# Air gap in a lined spacer: which capacitance does it reduce?

## The model and its conventions

A fin transistor has a gate that wraps the fins and faces two metal contacts, one on the source side and one on the drain side. A spacer of thickness $t$ separates the gate from each contact. The spacer is a model dielectric of the SiOCN kind with relative permittivity $k$. Inside it lies a planar air slot, parallel to the gate sidewall, with solid liner of the same permittivity $k$ on both sides. The slot fills a fraction $f$ of the thickness and covers the whole facing area. Air has relative permittivity 1.

The premises are:

- The gate has two capacitive paths: through the gate dielectric to the channel ($C_\text{ch}$), and through the two spacers to the contacts ($C_\text{sp}$ with solid spacers).
- The channel is a conducting plate at the same potential as both contacts.
- Each path is a plane capacitor without edge fields, and the spacer holds no free charge.

"Reduced by the factor $r$" means multiplied by $r$, so a smaller $r$ is a larger reduction.

| Quantity | Value | Status |
|---|---|---|
| Spacer permittivity $k$ | 4.5 | assumed |
| Air slot thickness | 2 nm | given |
| Spacer thickness $t$ | 8 nm | assumed |
| Facing area $A$ per side, all fins together | 20000 nm² | assumed |
| Number of fins $n$ | 10 | assumed |
| Fin height $H$ | 50 nm | assumed |
| Fin width $w$ | 6 nm | assumed |
| Gate length $L$ | 16 nm | assumed |
| Gate dielectric thickness $t_\text{d}$ | 1 nm | assumed |
| Gate dielectric permittivity $k_\text{d}$ | 3.9 | assumed |

The gate covers two sidewalls and the top of each fin. The two paths with solid spacers are therefore

$$C_\text{ch}=\frac{n\,\varepsilon_0 k_\text{d}(2H+w)L}{t_\text{d}},\qquad C_\text{sp}=\frac{2\,\varepsilon_0 k A}{t}.$$

They come to 0.586 fF and 0.199 fF. All capacitances below are results of this model.

## A wrong attempt

**This attempt is wrong. One of its four lines contains the error.**

*Line 1.* The slot fills the fraction $f=$ 0.250 of the spacer thickness.

*Line 2.* The air gap reduces capacitance by the factor

$$r=\frac{1}{1+f(k-1)},$$

which is 0.533 here.

*Line 3.* Before the slot is made, the total gate capacitance is $C_\text{tot}=C_\text{ch}+C_\text{sp}$, or 0.785 fF.

*Line 4.* With the slot, the total gate capacitance is

$$C_\text{wrong}=r\,(C_\text{ch}+C_\text{sp}),$$

or 0.419 fF. **This answer is wrong.**

> **Stop and predict.** Imagine that both spacer paths vanish completely. What total gate capacitance remains? Compare it with the answer in line 4 before you read on.

## The symptom

Without any spacer path the gate still faces the channel, and $C_\text{ch}=$ 0.586 fF remains. A spacer path adds a positive capacitance in parallel, so no change to the spacer can bring the total below this value. The attempt gives 0.419 fF, which is below it.

The saving shows the same contradiction. The attempt claims that the slot removes 0.366 fF, yet the solid spacers contributed 0.199 fF in the first place. The slot would have removed more than was there.

> **Stop and predict.** Does this symptom appear for every device treated in this way? Write down the condition $C_\text{wrong}<C_\text{ch}$ and solve it for $C_\text{sp}/C_\text{ch}$.

Since $1/r=1+f(k-1)$, the condition $r(C_\text{ch}+C_\text{sp})<C_\text{ch}$ becomes

$$\frac{C_\text{sp}}{C_\text{ch}}<f(k-1).$$

Here the left side is 0.340 and the right side is 0.875, so the symptom appears. In a device with a larger spacer share the wrong total can lie above $C_\text{ch}$ and look plausible.

A second check covers that case. Let the facing area $A$ go to zero, so that $C_\text{sp}\to0$. The total must then equal $C_\text{ch}$, with or without a slot. Line 4 gives $r\,C_\text{ch}$ instead, which differs from $C_\text{ch}$ whenever $f>0$ and $k>1$.

## The faulty line

> **Stop and predict.** Which of the four lines fails: the fraction, the factor, the sum or the last product?

Line 4 fails. Line 2 gives a correct factor, but its wording, "reduces capacitance", does not say which capacitance. The factor belongs to the path that contains the slot. Line 4 also applies it to $C_\text{ch}$, whose field runs through the gate dielectric. The slot changes neither the thickness nor the permittivity of that dielectric.

## The mended derivation

### Step 1: the field in the lined spacer

Let $x$ run from the gate sidewall at $x=0$ to the contact at $x=t$, and let the gate be at potential $V$ relative to the contact. The gate sidewall carries the charge $\sigma$ per area.

> **Stop and predict.** On passing from liner to air, which quantity keeps its value: the electric field $E$ or the displacement $D$?

There is no free charge in the spacer, so Gauss's law keeps the normal displacement constant: $D=\sigma$ throughout. The field follows from $E=D/(\varepsilon_0\kappa)$, where $\kappa$ is the local relative permittivity:

$$E_\text{liner}=\frac{\sigma}{\varepsilon_0 k},\qquad E_\text{air}=\frac{\sigma}{\varepsilon_0}.$$

The field in the slot is $k$ times the field in the liner.

### Step 2: the voltage

The liner has the total thickness $(1-f)t$ and the slot has the thickness $ft$. Integrating the field across the spacer gives

$$V=\int_0^t E\,dx=\frac{\sigma}{\varepsilon_0}\left[\frac{(1-f)t}{k}+ft\right]=\frac{\sigma t}{\varepsilon_0 k}\,\bigl[1+f(k-1)\bigr].$$

The position of the slot has dropped out. The two liners may have different thicknesses, since their sum alone enters.

### Step 3: the factor for the spacer path

> **Stop and predict.** Divide charge by voltage. What should the factor become for $f=0$ and for $f=1$?

The capacitance of one side is

$$\frac{\sigma A}{V}=\frac{\varepsilon_0 kA}{t}\,\frac{1}{1+f(k-1)}.$$

The first fraction is the capacitance of one solid spacer. Both sides change alike, so the gate-to-contact capacitance with the slot is

$$C_\text{sp}'=r\,C_\text{sp},\qquad r=\frac{1}{1+f(k-1)}.$$

For $f=0$ the factor is 1, as it must be for a solid spacer. For $f=1$ it is $1/k$, the ratio of an air-filled spacer to a solid one.

### Step 4: the total

> **Stop and predict.** The gate charge sits partly opposite the channel and partly opposite the contacts. Which part changes at fixed voltage when the slot is made?

The channel and the contacts share one potential, so the same voltage $V$ lies across both paths and their charges add:

$$Q_\text{gate}=C_\text{ch}V+r\,C_\text{sp}V.$$

Only the second term contains $r$. Dividing by $V$ gives the line that replaces line 4:

$$\boxed{C_\text{right}=C_\text{ch}+\frac{C_\text{sp}}{1+f(k-1)}}$$

In the model device this is 0.692 fF. It passes both checks: it lies above $C_\text{ch}$, and it tends to $C_\text{ch}$ when $C_\text{sp}\to0$.

## The size of the error

The three totals, split by path, are:

| Path | Solid spacer (fF) | With slot, mended (fF) | With slot, wrong (fF) |
|---|---|---|---|
| Gate to channel | 0.586 | 0.586 | 0.312 |
| Gate to contacts | 0.199 | 0.106 | 0.106 |
| Total | 0.785 | 0.692 | 0.419 |

The spacer row agrees in the last two columns. The whole error sits in the channel row:

$$C_\text{right}-C_\text{wrong}=(1-r)\,C_\text{ch}.$$

This is 0.273 fF. Relative to the mended total, the wrong answer is too low by 39.5 %.

> **Stop and predict.** By what factor does the attempt overstate the *saving*? Does that factor depend on the slot thickness?

Let $s=C_\text{sp}/(C_\text{ch}+C_\text{sp})$ be the spacer share of the total before the slot is made. The true relative saving is $s(1-r)$, while the attempt claims $1-r$. For any slot with $f>0$ and $k>1$, their ratio is

$$\frac{1-r}{s(1-r)}=\frac1s.$$

The slot thickness cancels. Here $s=$ 0.254, so the attempt claims a saving of 46.7 % where the model gives 11.8 %. The saving is overstated by a factor of 3.94.

At what slot thickness does the wrong total fall below the channel capacitance? The plot shows both totals against the slot thickness, with the spacer thickness fixed at 8 nm, $k=$ 4.5 and the other dimensions as in the model device. The curves start together at the solid-spacer value, but the wrong total crosses $C_\text{ch}$ at a slot of 0.778 nm, while the mended total stays above $C_\text{ch}$ even when air fills the whole spacer.

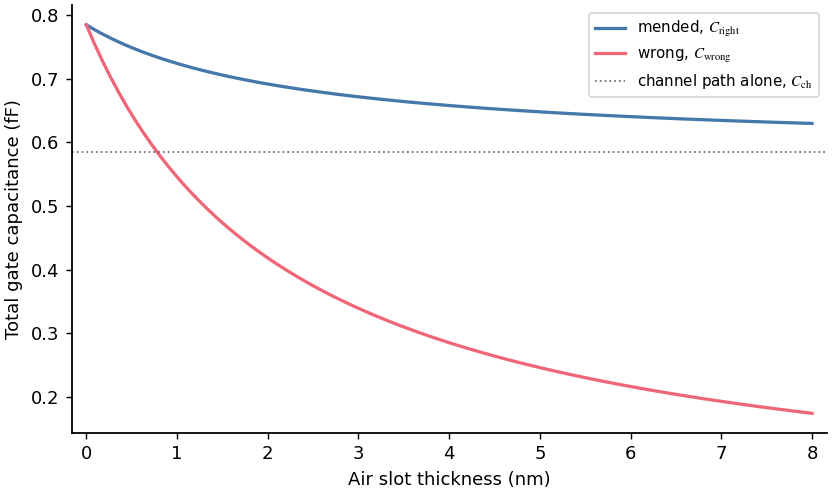

## Try it yourself

**Problem 1.** How thick must the air slot be to lower the total gate capacitance of this device by 10 %? The spacer thickness stays at 8 nm.

*Solution.* Call the required relative saving $q$. From $s(1-r)=q$ follows $r=1-q/s$, and with $1/r-1=f(k-1)$

$$f=\frac{q}{(s-q)(k-1)}.$$

The result is $f=$ 0.186, a slot of 1.49 nm. Applying the factor to the total would instead set $1-r=q$ and ask for a slot of 0.254 nm. That slot lowers the total by $sq$, or 2.54 %, and misses the target.

**Problem 2.** A second model device has the same spacers but one tenth of the channel capacitance. Does the wrong total still fall below $C_\text{ch}$, and how large is the error?

*Solution.* The ratio $C_\text{sp}/C_\text{ch}$ is now 3.40, above the threshold $f(k-1)=$ 0.875. The wrong total of 0.137 fF lies above the channel capacitance of 0.0586 fF, so the first symptom is silent. The error remains: the mended total is 0.165 fF, and the wrong one is too low by 16.6 %. The second check, $C_\text{sp}\to0$, still exposes the faulty line.